# Ageing in the trap model: comments on the no-jump probability

**Conventions.** A walker sits in traps of depth $E>0$, measured downwards from the level at which it is released. The depths have density $\rho(E)=e^{-E/k_BT_g}/(k_BT_g)$, and $x=T/T_g$. A trap of depth $E$ releases the walker at the rate $1/\tau$ with $\tau=\tau_0e^{E/k_BT}$. Each release leads at once to a new trap, drawn from $\rho$ independently of the past. The first trap is drawn from $\rho$ at time 0, and $T$ is constant from then on. $\Pi(t_w+t,t_w)$ is the probability of no jump between $t_w$ and $t_w+t$, and $w=t/t_w$.

## Comment 1, beside "exponential depths give $\psi(\tau)\sim\tau^{-1-x}$"

*The symbol $\tau$ can mean the mean dwell time of one trap or the time actually spent in it. These have different distributions.*

**Problem.** Find the density $P(\tau)$ of the mean dwell times, then the probability $\Phi(t)$ that an actual dwell exceeds $t$. Compare the tails.

**Solution.** From $E=k_BT\ln(\tau/\tau_0)$ follows $dE=k_BT\,d\tau/\tau$, so
$$P(\tau)=\rho(E)\frac{dE}{d\tau}=x\,\tau_0^{x}\,\tau^{-1-x},\qquad \tau\ge\tau_0 .$$
In a given trap the dwell is exponentially distributed. Averaging over traps and substituting $q=1/\tau$ gives
$$\Phi(t)=\int_{\tau_0}^{\infty}P(\tau)e^{-t/\tau}d\tau=x\tau_0^x\int_0^{1/\tau_0}q^{x-1}e^{-qt}dq=x\left(\frac{\tau_0}{t}\right)^{x}\gamma\!\left(x,\frac{t}{\tau_0}\right),$$
with $\gamma$ the lower incomplete gamma function. For $t\gg\tau_0$ it tends to $\Gamma(x)$, and therefore
$$\Phi(t)\simeq\Gamma(1+x)\left(\frac{\tau_0}{t}\right)^{x}.$$
The density of actual dwells, $\psi=-d\Phi/dt$, is $x\tau_0^xt^{-1-x}\gamma(1+x,t/\tau_0)$ by the same substitution. Its tail is $x\,\Gamma(1+x)\,\tau_0^x\,t^{-1-x}$. Both densities have the exponent $-1-x$; their amplitudes differ by the factor $\Gamma(1+x)$.

The mean dwell $\int\tau P\,d\tau$ diverges at its upper limit for $x\le1$.

## Comment 2, beside "the jumps become rarer with time"

*Comment 3 uses the mean number of arrivals to locate the last one.*

**Problem.** Let $N(t)$ be the mean number of arrivals in traps up to time $t$, the one at time 0 included. Find its growth for $0<x<1$.

**Solution.** A hat denotes a Laplace transform with variable $s$. Since $\int_0^\infty e^{-st}e^{-t/\tau}dt=\tau/(1+s\tau)$, the substitution $y=s\tau$ yields
$$\hat\Phi(s)=\int_{\tau_0}^{\infty}P(\tau)\frac{\tau}{1+s\tau}d\tau=x\tau_0^xs^{x-1}\int_{s\tau_0}^{\infty}\frac{y^{-x}}{1+y}dy .$$
For $0<x<1$ the integral from 0 to $\infty$ is $\pi/\sin\pi x$. The missing piece, from 0 to $s\tau_0$, is at most $(s\tau_0)^{1-x}/(1-x)$ and vanishes as $s\to0$. With $\hat\psi=1-s\hat\Phi$,
$$1-\hat\psi(s)\simeq\frac{\pi x}{\sin\pi x}(s\tau_0)^x .$$
The $n$-th jump time is a sum of $n$ independent dwells, with transform $\hat\psi^n$. Summing over $n=0,1,2,\dots$,
$$\int_0^\infty e^{-st}dN(t)=\frac{1}{1-\hat\psi(s)}\simeq\frac{\sin\pi x}{\pi x}(s\tau_0)^{-x}.$$
$N$ never decreases, so Karamata's Tauberian theorem applies: a transform $c\,s^{-x}$ at small $s$ implies $N\simeq c\,t^x/\Gamma(1+x)$ at large $t$. Hence
$$N(t)\simeq B\left(\frac{t}{\tau_0}\right)^x,\qquad B=\frac{\sin\pi x}{\pi x\,\Gamma(1+x)} .$$
The growth is slower than linear: the number of arrivals per unit time, averaged from 0 to $t$, falls as $t^{x-1}$.

## Comment 3, beside "hence the correlation depends on $t/t_w$"

*Two asymptotic laws are multiplied under an integral that reaches down to early times, where neither a smooth arrival rate nor its power law has been shown. The step needs a reason.*

**Problem.** Derive the limit $C(w)$ of $\Pi(t_w+t,t_w)$ for $t_w\to\infty$ at fixed $w>0$, with $0<x<1$.

**Solution.** No jump occurs in the interval if the last arrival before $t_w$ came at some $t'\le t_w$ and its dwell exceeds $t_w+t-t'$. These cases exclude each other, so for every $t_w$
$$\Pi(t_w+t,t_w)=\int_{[0,t_w]}\Phi(t_w+t-t')\,dN(t').$$
Put $t'=t_wv$. Two facts carry the limit:

- $(\tau_0/t_w)^xN(t_wv)\to Bv^x$. These are monotone functions with a continuous limit, so integrals of continuous functions over $0\le v\le1$ converge as well. No statement about the arrival rate at a single instant is needed.
- $(t_w/\tau_0)^x\,\Phi(t_w(1+w-v))\to\Gamma(1+x)(1+w-v)^{-x}$ uniformly in $v$, because $1+w-v\ge w>0$.

The powers of $t_w/\tau_0$ cancel, and $\Gamma(1+x)\,Bx=\sin(\pi x)/\pi$. Thus
$$C(w)=\frac{\sin\pi x}{\pi}\int_0^1v^{x-1}(1+w-v)^{-x}dv .$$
With $u=1-v/(1+w)$ the limits $v=0$ and $v=1$ become $u=1$ and $u=w/(1+w)$:
$$\boxed{C(w)=\frac{\sin\pi x}{\pi}\int_{w/(1+w)}^{1}u^{-x}(1-u)^{x-1}du}$$

**The amplitude drops out.** If $\Phi\simeq At^{-x}$ with any $A>0$, the steps of Comment 2 give $N\simeq\sin(\pi x)\,t^x/(\pi xA)$, and $A$ cancels in the product. The factor $\Gamma(1+x)$ of Comment 1 therefore leaves no trace in $C$.

A chain in integer time shows this with another amplitude. Let a dwell exceed $j$ steps with probability $\Phi_j=\Gamma(j+1-x)/[\Gamma(1-x)\,j!]$. Then $\sum_j\Phi_jz^j=(1-z)^{x-1}$, and an arrival falls on step $k$ with probability $u_k=\Gamma(k+x)/[\Gamma(x)\,k!]$, the coefficient of $z^k$ in $(1-z)^{-x}$. The probability of no jump in the $m$ steps after step $n$ is $\sum_{k=0}^{n}u_k\Phi_{n+m-k}$. For $x=$ 0.6 and $n=m=$ 400 the sum is 0.3845, while $C(1)=$ 0.3841.

## Comment 4, beside "decaying as $(t_w/t)^x$"

*The power law belongs to $t\gg t_w$. The start of the decay has another exponent.*

**Problem.** Find both ends of $C(w)$, with a bound on the error of the late law.

**Solution.** Put $u=v/(1+v)$, where $v$ is a new variable. Then $1-u=1/(1+v)$ and $du=dv/(1+v)^2$, so the powers of $1+v$ combine to
$$C(w)=\frac{\sin\pi x}{\pi}\int_w^\infty\frac{v^{-x}}{1+v}dv .$$
The integral from 0 to $\infty$ is the one of Comment 2, so $C(0)=1$.

*Early, $w\ll1$.* Subtracting the part from 0 to $w$,
$$C(w)=1-\frac{\sin\pi x}{\pi}\int_0^w\frac{v^{-x}}{1+v}dv\simeq1-\frac{\sin\pi x}{\pi(1-x)}\,w^{1-x}.$$
The slope at $w=0$ is infinite. For every $w>0$ the integral is a Gauss hypergeometric function:
$$C(w)=1-\frac{\sin\pi x}{\pi(1-x)}\,w^{1-x}\,{}_2F_1(1,1-x;2-x;-w).$$

*Late, $w\gg1$.* Replacing $1+v$ by $v$ gives
$$C(w)\simeq\frac{\sin\pi x}{\pi x}\,w^{-x}=\frac{\sin\pi x}{\pi x}\left(\frac{t_w}{t}\right)^x .$$
The replacement adds $v^{-1-x}/(1+v)<v^{-2-x}$ to the integrand. The late law therefore lies above $C$, by less than the fraction $x/[(1+x)w]$ of its own value.

## Comment 5, beside "the system has found deeper traps"

*Which traps are occupied at $t_w$ can be stated exactly in the same limit, and this gives a second route to $C$.*

**Problem.** Find the density $p(r)$ of $r=\tau/t_w$ for the trap occupied at $t_w$, and recover $C(w)$ from it.

**Solution.** The walker is in a trap of mean dwell $\tau$ at $t_w$ if it arrived there at some $t'$ and has stayed since. This has the density $P(\tau)\int e^{-(t_w-t')/\tau}dN(t')$. With the scaled forms of $P$ and $N$,
$$p(r)=\frac{\sin\pi x}{\pi\,\Gamma(x)}\,r^{-1-x}\int_0^1v^{x-1}e^{-(1-v)/r}dv .$$
For $r\ll1$ the integral tends to $r$, and $p\propto r^{-x}$. Per unit depth this is $r^{1-x}\propto\rho(E)\,e^{E/k_BT}$: the shallow traps carry Boltzmann weights relative to each other. For $r\gg1$ the integral tends to $1/x$, and the weight per unit depth is proportional to $r^{-x}\propto\rho(E)$: the deep traps are filled as they are met. The weight per unit depth rises on the first side and falls on the second, and the crossover scales with $\tau=t_w$.

A walker in a trap of given $r$ stays for the further time $t$ with probability $e^{-w/r}$. Since $\int_0^\infty r^{-1-x}e^{-a/r}dr=\Gamma(x)a^{-x}$, here with $a=1+w-v$,
$$\int_0^\infty p(r)\,e^{-w/r}dr=\frac{\sin\pi x}{\pi}\int_0^1v^{x-1}(1+w-v)^{-x}dv=C(w).$$
At $w=0$ the same line shows that $p$ is normalised.

## Comment 6, beside "the remanent signal measures $C$"

*If all walkers carry equal shares at $t_w$, and each share stays constant until the walker's next jump erases it, the signal relative to its value at $t_w$ is $\Pi$, which tends to $C$. A charge-extraction protocol makes these conditions explicit.*

**Problem.** A model amorphous-semiconductor channel has an exponential band tail of assumed width $k_BT_g=$ 40 meV and an assumed release prefactor $\tau_0=$ 1 ps. It is held at 300 K. At time 0 carriers are captured in the tail with the weights $\rho(E)$. They are so sparse that every tail state is open to each of them, and the time between release and recapture is set to zero. At $t_w$ a field is switched on that removes every carrier released from then on, before recapture, and leaves the release rates unchanged. Find the remaining fraction of the charge for waits of 10 s and 1000 s, and the time at which half is left.

**Solution.** Until $t_w$ each carrier is a walker of the trap model. After $t_w$ its first jump removes it. The remaining fraction is therefore
$$\frac{Q(t_w+t)}{Q(t_w)}=\Pi(t_w+t,t_w)\to C(t/t_w).$$
The exponent is $x=k_BT/(k_BT_g)=$ 0.646, which is below 1. To judge the limit, take the transform of Comment 2 at $s=1/t_w$. For the shorter wait, the piece missing from its integral is at most a fraction 2.0 × 10⁻⁵ of the full integral.

The hypergeometric form of Comment 4 gives the model's remaining fractions:

| time $t$ after switching on the field | wait 10 s | wait 1000 s |
|---|---|---|
| 10 s | 0.332 | 0.842 |
| 100 s | 0.0960 | 0.652 |
| 1000 s | 0.0224 | 0.332 |

At equal $t$ the channel that waited longer keeps more charge. At equal $t/t_w$ the two fractions coincide, as the first entry for the shorter wait and the last for the longer one show.

Half of the charge is left where $C(w)=1/2$, at $w=$ 0.318. This is 3.18 s after the shorter wait and 318 s after the longer one. The half-time is proportional to the age of the trapped charge.

The remaining fraction of the charge, taken as its limit $C(t/t_w)$, is plotted against the time $t$ after switching on the field for waits of 10 s and 1000 s, with $T=$ 300 K and $k_BT_g=$ 40 meV held fixed. On the logarithmic time axis the two curves have the same shape, and the longer wait shifts the whole decay, including the crossing at one half, to times later by a factor of 100.

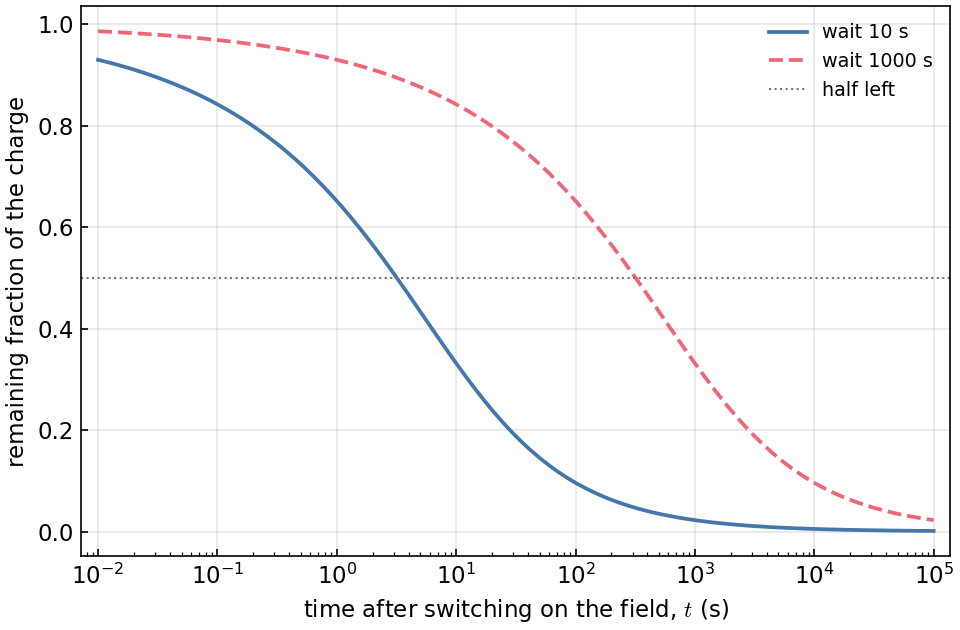

For the shorter wait and $t=$ 1000 s, the late law gives 0.0225. By the bound of Comment 4 it exceeds $C$ by less than 0.39 % of its own value.

The depth at which the release time equals the wait is $k_BT\ln(t_w/\tau_0)$. It is 0.774 eV for the shorter wait and 0.893 eV for the longer one. By Comment 5 the crossover between Boltzmann-weighted and merely captured charge moves down the tail by this difference, and the slower extraction follows from it.